Broadening and selectivity: tungsten and SiO₂ under fluorine-plasma ions

Result. Let Yᵢ(ε) = Aᵢ(√ε − √Eᵢ) be the yield per ion of energy ε, with E₁ < E₂ and every ion above E₂. At fixed mean energy E, a small energy variance v changes ln(Y₁/Y₂) by

Δ ≈ v/(8E^(3/2)) · [1/(√E − √E₂) − 1/(√E − √E₁)] > 0.

On "tungsten and SiO₂". The model assigns tungsten the lower threshold E₁ and SiO₂ the higher threshold E₂. Both receive the same ions, and fixed surface conditions keep Aᵢ and Eᵢ constant. The numbers below belong to this model, not to measured films.

On "selectivity". Removed amounts add over ions, so selectivity is the ratio of mean yields, S = ⟨Y₁⟩/⟨Y₂⟩, not the mean of Y₁/Y₂. With m = ⟨√ε⟩,

S = (A₁/A₂)(m − √E₁)/(m − √E₂) = (A₁/A₂)[1 + (√E₂ − √E₁)/(m − √E₂)].

The constant A₁/A₂ cancels from any change in ln S.

On the sign. The square root is strictly concave, so m < √E whenever v > 0. The last form of S rises as m falls. Broadening therefore raises S at any width that keeps all ions above E₂. Both mean yields fall, but Y₂ loses the larger fraction because √E − √E₂ is the smaller margin.

On "small variance". Put ε = E + σξ, where ξ is bounded, has mean 0 and variance 1, and keeps its distribution as σ → 0. Then v = σ² and

m = √E − v/(8E^(3/2)) + O(σ³).

Since d(ln S)/dm = 1/(m − √E₁) − 1/(m − √E₂), multiplying its value at m = √E by the shift −v/(8E^(3/2)) gives Δ.

Smallest exact model. Let half the ions have energy E + d and half E − d, with 0 < d < E − E₂. Then v = d². Squaring m = [√(E + d) + √(E − d)]/2 gives

m = √{[E + √(E² − d²)]/2}.

With aᵢ = √E − √Eᵢ and δ = √E − m, the exact change is

G = ln[(1 − δ/a₁)/(1 − δ/a₂)].

Numbers. Take E = 100 eV and assumed thresholds E₁ = 20 eV and E₂ = 50 eV. Without broadening, S·A₂/A₁ = 1.887.

d (eV) | S·A₂/A₁ | exact G | small-v Δ
10 | 1.891 | 0.00202 | 0.00201
20 | 1.903 | 0.00824 | 0.00803
40 | 1.956 | 0.0358 | 0.0321

At d = 40 eV the mean tungsten yield falls by 3.82 % and the mean oxide yield by 7.20 %.

On the gap between the last two columns. For two energies,

δ = √E [d²/(8E²) + 5d⁴/(128E⁴) + …],

with all terms positive, because the even-order binomial coefficients of √(1 + x) after the zeroth are negative. Also, since 0 < δ < a₂ < a₁,

G = Σₙ₌₁^∞ (δⁿ/n)(1/a₂ⁿ − 1/a₁ⁿ),

again with all terms positive. Keeping the first term of each series gives Δ. Hence G > Δ at every allowed d > 0, and G/Δ → 1 as d → 0: in this model the general small-variance formula is a lower bound on the exact gain.

On "a lower bound on the exact gain". G and Δ are plotted against d for the two-energy model, with E = 100 eV, E₁ = 20 eV and E₂ = 50 eV held fixed. The curves merge at small d, and G pulls away above Δ as d approaches its limit E − E₂.

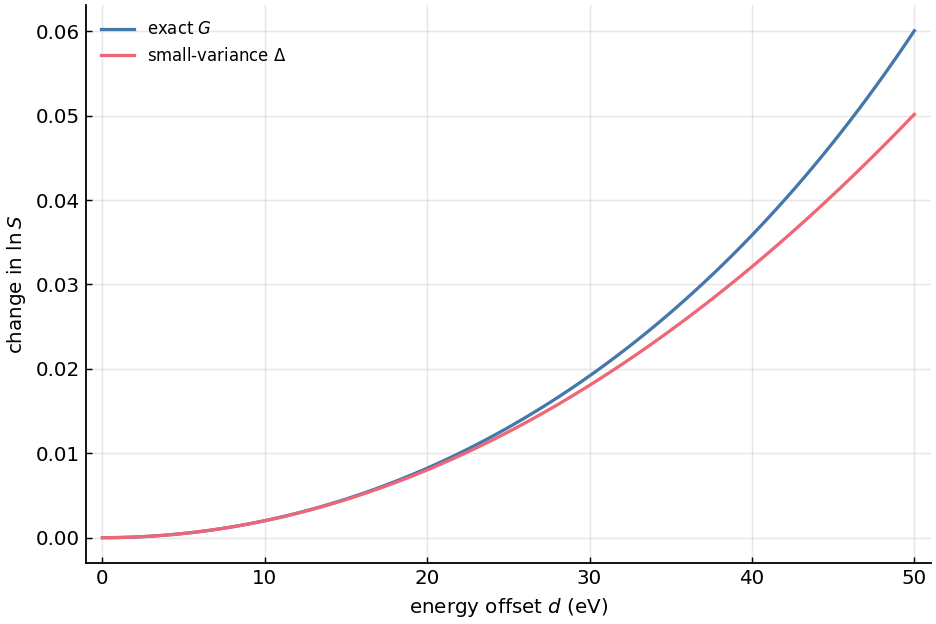

